# Reading precursor consumption from a growth-rate curve

**Exercise**

In a model of a heated deposition tube, a dilute precursor gas flows past a row of substrates and forms a film by a first-order surface reaction. The tube gets hotter downstream to compensate for the precursor already used.

A slightly curved temperature profile would give exactly the same growth rate everywhere. The tube drawn here has a straight ramp between the same two end temperatures. Both tubes have the same inlet conditions, gas flow and depositing area. The red and grey curves compare the ramped tube with the uniform one at each position; their product is the black curve. Here $k$ is the surface rate constant and $T$ the temperature.

No axis shows how much precursor is consumed. Find the fraction $X$ of the incoming precursor that the *uniform* tube would consume.

Assume constant pressure and total molar flow, no mixing along the tube, and fast transport to the surface.

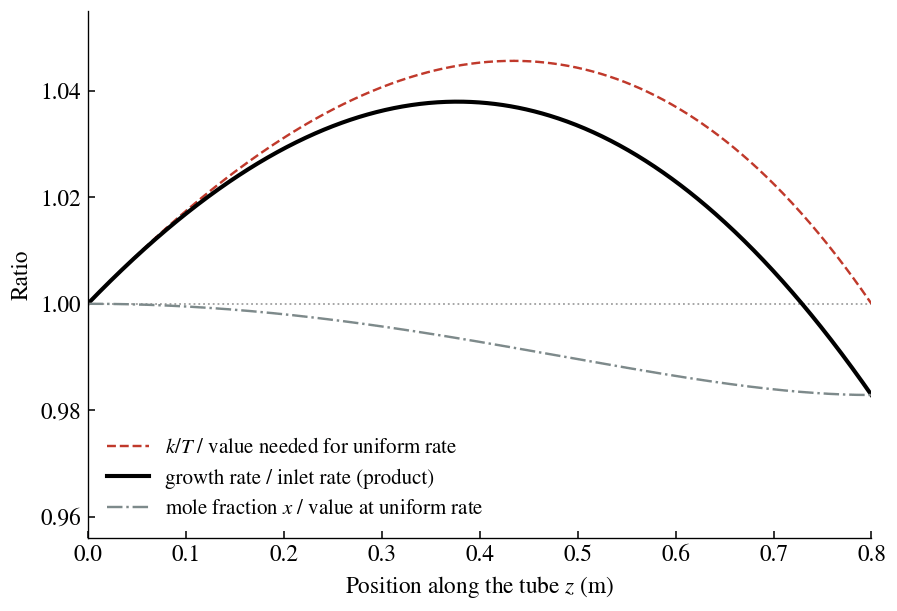

**Solution**

*The outlet shortage.* At the right edge, the red curve is back at 1, so the temperature there is correct. The black curve nevertheless ends below 1, where it meets the grey one. The whole rate deficit is therefore a shortage of precursor, created upstream. Its size is about 0.017.

*The upstream excess.* Every molecule deposited is missing from the gas further on, so what counts is the average of the black curve over the whole tube. Read its height relative to the dotted line at $z=0$, 0.2, 0.4, 0.6 and 0.8 m, counting the last one as negative. Weight the readings by 1, 4, 2, 4, 1 and divide by 12 (Simpson's rule). The mean excess is about 0.022.

*Connecting the two.* Count precursor in units of the amount entering. The uniform tube deposits $X$ and lets $1-X$ escape. The ramped tube deposits an additional $0.022X$, which must come out of the escaping part. The relative shortage at the outlet is therefore

$$\frac{0.022\,X}{1-X}=0.017 .$$

This gives

$$\frac{X}{1-X}=\frac{0.017}{0.022}\approx0.77,\qquad X\approx\frac{0.77}{1.77}\approx0.44 .$$

A reading error of 0.001 in either number shifts $X$ by one or two hundredths. Calculating it directly from the model's inlet conditions gives 0.435.

**What the picture adds**

The precursor balance is a differential equation, and integrating it gives the local gas composition a memory. Here that memory is the net area between the black curve and the dotted line: the large region above, minus the small one after the crossing.

The factor $X/(1-X)$ converts this accumulated excess into an outlet shortage. At 44% consumption it softens the error. At 90% it would be 9, so a mean excess of just 1% would leave the outlet 9% short of precursor.